Voltage needed for electrochemical hydrogen recovery

Hydrogen can be drawn out of the exhaust of silicon epitaxy, once the acid gases have been removed, by a cell that oxidises it on one side of a proton conductor and re-forms it on the other. The lowest usable voltage is set at the feed outlet, where the hydrogen is most dilute. This section derives that voltage and uses it to predict how the cell responds when one condition is changed.

Model and conventions

The feed is a model mixture of hydrogen and nitrogen with hydrogen mole fraction y at uniform total pressure P. It moves along the electrode in plug flow, without axial mixing. The membrane passes protons alone, so the product is pure hydrogen, at uniform pressure p. Both gases are ideal and the cell is isothermal at temperature T. R_g is the gas constant, F the Faraday constant, and R the recovery, the fraction of the feed hydrogen that reaches the product side, with 0 < y ≤ 1 and 0 ≤ R < 1.

The reaction at the feed electrode is H₂ → 2H⁺ + 2e⁻, and it runs backwards at the product electrode. V is the potential of the feed electrode minus that of the product electrode. Current is positive when hydrogen moves from feed to product. Each electrode is equipotential, so V is the same at every point of the cell.

Derivation

At zero current the protons have the same electrochemical potential on both sides. The difference in chemical potential of hydrogen is then balanced by the electrical work on two electrons per molecule. If the local hydrogen partial pressure in the feed is p_f, the balancing voltage is

E = (μ_product − μ_feed)/(2F) = (R_g T/2F) ln(p/p_f).

Let x be the fraction of the feed hydrogen already removed at some point along the channel. Per mole of feed, y(1 − x) moles of hydrogen remain in a total of 1 − yx moles. Hence p_f = P y(1 − x)/(1 − yx), and

E(x) = (R_g T/2F) ln{p(1 − yx)/[P y(1 − x)]}.   (1)

Its slope is

dE/dx = (R_g T/2F) (1 − y)/[(1 − x)(1 − yx)] ≥ 0.   (2)

The local current has the sign of V − E(x). Since E does not decrease along the channel, current is positive everywhere, the outlet included, if and only if V exceeds the value at x = R:

V > V_min = (R_g T/2F) ln{p(1 − yR)/[P y(1 − R)]}.   (3)

A second form is easier to reason with. Let ν = (1 − y)/y be the moles of nitrogen per mole of hydrogen in the feed. Then

V_min = (R_g T/2F) ln{(p/P)[1 + ν/(1 − R)]}.   (4)

The quantity ν/(1 − R) is the nitrogen-to-hydrogen ratio in the gas that leaves. For ν > 0 the threshold grows as (R_g T/2F) ln[1/(1 − R)] when R tends to 1. For pure hydrogen, ν = 0, it stays at (R_g T/2F) ln(p/P) for every R.

The threshold is a bound to be exceeded. Suppose the local current density is (V − E)/r with a constant area resistance r, and let n₀ be the molar flow of hydrogen at the inlet. The electrode area is

A = 2F n₀ r ∫₀ᴿ dx/[V − E(x)].

With a small margin δ = V − V_min, the denominator near the outlet is δ + E′(R)(R − x), where E′ is the slope (2). For ν > 0 the area therefore grows as ln(1/δ): in the limit of small δ, each tenfold cut in the margin adds 2F n₀ r ln 10/E′(R).

The question

A cell runs at 350 K with y = 0.8, P = 100 kPa, p = 100 kPa and R = 0.9. The feed then has ν = 0.250, and the outlet carries 2.50 moles of nitrogen per mole of hydrogen. With R_g T/2F = 15.1 mV, equation (4) gives V_min = 18.9 mV. One condition is now changed at a time. In which direction does the threshold, or the recovery, move, and by how much?

Change 1: the recovery is raised to 0.99

Reasoning. The hydrogen left behind falls tenfold, so the outlet is more dilute and the threshold rises. The outlet hydrogen fraction falls by less than a factor of ten, however, because the total outlet flow shrinks too. The rise must be smaller than (R_g T/2F) ln 10 = 34.7 mV.

Calculation. The bracket in (4) goes from 3.50 to 26. The threshold rises by 30.2 mV, to 49.1 mV. With k = ν/(1 − R) before such a step, the rise is (R_g T/2F) ln[(1 + 10k)/(1 + k)]. This increases with k towards (R_g T/2F) ln 10, so successive tenfold cuts in the lost hydrogen cost progressively more, up to that limit.

Change 2: added nitrogen doubles the feed flow

The hydrogen flow, the total pressure and the recovery are kept.

Reasoning. The inlet hydrogen fraction is halved, which suggests a rise of (R_g T/2F) ln 2 = 10.5 mV. That is the shift at the inlet, but the threshold is set at the outlet. There most of the hydrogen has gone while all the added nitrogen is still present, so the outlet flow more than doubles. The rise must exceed the inlet estimate.

Calculation. Replacing y by y/2 in (3) multiplies the argument of the logarithm by (2 − yR)/(1 − yR), which is greater than 2 for every R > 0. Here the factor is 4.57, and the threshold rises by 22.9 mV, to 41.8 mV. Compressing the diluted feed by the same factor, to 457 kPa, would restore the original threshold, since P enters (3) as a divisor.

Change 3: nitrogen is added as before, but the voltage is held

The voltage stays at the original threshold, 18.9 mV, and the recovery is free to adjust.

Reasoning. The voltage fixes the hydrogen fraction at which the current stops, whatever the feed. Each mole of nitrogen can therefore carry away the same amount of hydrogen as before. The lost hydrogen must grow in proportion to the nitrogen flow, and the attainable recovery must fall.

Calculation. Let z = (p/P) exp(−2FV/R_g T) be the hydrogen fraction at which E = V. For 0 < z < y, the hydrogen balance at the outlet gives the upper limit of recovery

R_max = 1 − ν z/(1 − z).

Here z = 0.286. Doubling the total flow raises ν from 0.250 to 1.50, a factor of 6.0. The lost fraction grows by that factor, and the limit falls from 0.9 to 0.400. Extra electrode area brings the recovery closer to this limit but cannot carry it past, because the current vanishes there.

The threshold V_min is plotted against the recovery R for the original feed, y = 0.8, and the diluted feed, y = 0.4, at T = 350 K, P = 100 kPa and p = 100 kPa. The gap between the curves widens with R, so dilution costs more voltage at high recovery. The horizontal line at the held voltage, 18.9 mV, meets the curve of the original feed at R = 0.9 and that of the diluted feed at R = 0.400.

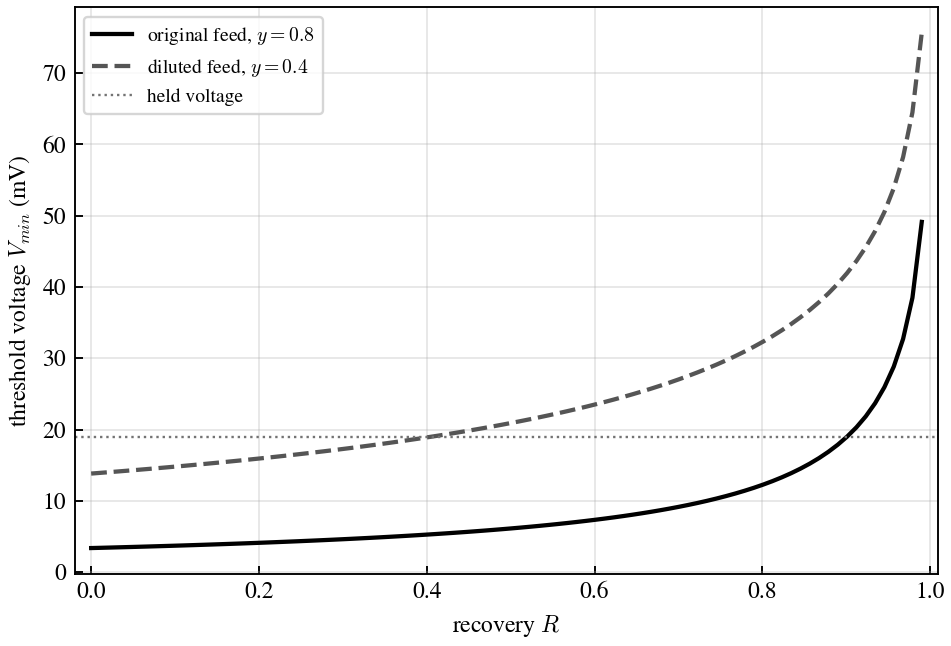

Change 4: the product pressure is raised to 1000 kPa

Reasoning. The product pressure multiplies the argument of the logarithm at every point of the cell. The threshold must rise by an amount that depends on neither the feed composition nor the recovery.

Calculation. The rise is (R_g T/2F) ln(p′/p), where p′ is the new product pressure. It equals 34.7 mV and takes the threshold to 53.6 mV. It exceeds the rise in Change 1, although both involve a factor of ten: the product pressure acts on the whole argument of the logarithm, whereas the lost hydrogen acts on one term of the bracket in (4).

Change 5: the cell is heated to 390 K

Composition, pressures and recovery are kept.

Reasoning. The logarithm is then fixed and V_min is proportional to T. Heating moves the threshold away from zero, so the sign of the effect is the sign of the logarithm. In the original cell the outlet hydrogen has a lower partial pressure than the product, the logarithm is positive, and heating raises the threshold.

Calculation. The threshold goes from 18.9 mV to 21.1 mV, a rise of 2.16 mV.

The sign reverses if the feed is supplied at 500 kPa, with the other original values kept. The outlet hydrogen then has a partial pressure of 143 kPa, above that of the product. The threshold is −5.38 mV at 350 K and −5.99 mV at 390 K, so heating lowers it. For a voltage between such a negative threshold and zero, the current is positive while V is negative: the cell delivers electrical power as hydrogen passes to the lower pressure.

Change 6: the feed electrode is divided

The feed electrode is cut into two insulated segments with separate voltages, and each segment removes half of the recovered hydrogen.

Reasoning. The outlet composition is unchanged, so the second segment has the same threshold as the undivided electrode. The first meets richer gas and can run at a lower voltage. The highest voltage needed stays the same, but the electrical work per mole of recovered hydrogen falls.

Calculation. Each mole of hydrogen carries the charge 2F. In the limit where every voltage approaches its threshold, the undivided electrode needs 2F V_min = 3650 J/mol. Two segments need

W₂ = F[E(R/2) + E(R)] = 2370 J/mol,

which is smaller by 35.0 percent.

With ever more segments, each portion of hydrogen is moved at its own balancing voltage. The work tends to the mean of 2F E(x) over the recovered hydrogen:

W_∞ = R_g T {ln(p/P) + [(1 + ν) ln(1 + ν) − (1 − R + ν) ln(1 − R + ν) + (1 − R) ln(1 − R)]/R}.

For the original cell this is 1350 J/mol. No division of the electrode can go below it while all currents remain positive, since each portion must then be moved at a voltage above E(x). The difference W₁ − W_∞, with W₁ = 2F V_min, is 2300 J/mol. It is the work spent in the threshold limit because a single voltage, fixed by the most dilute gas, is applied to all the richer gas upstream.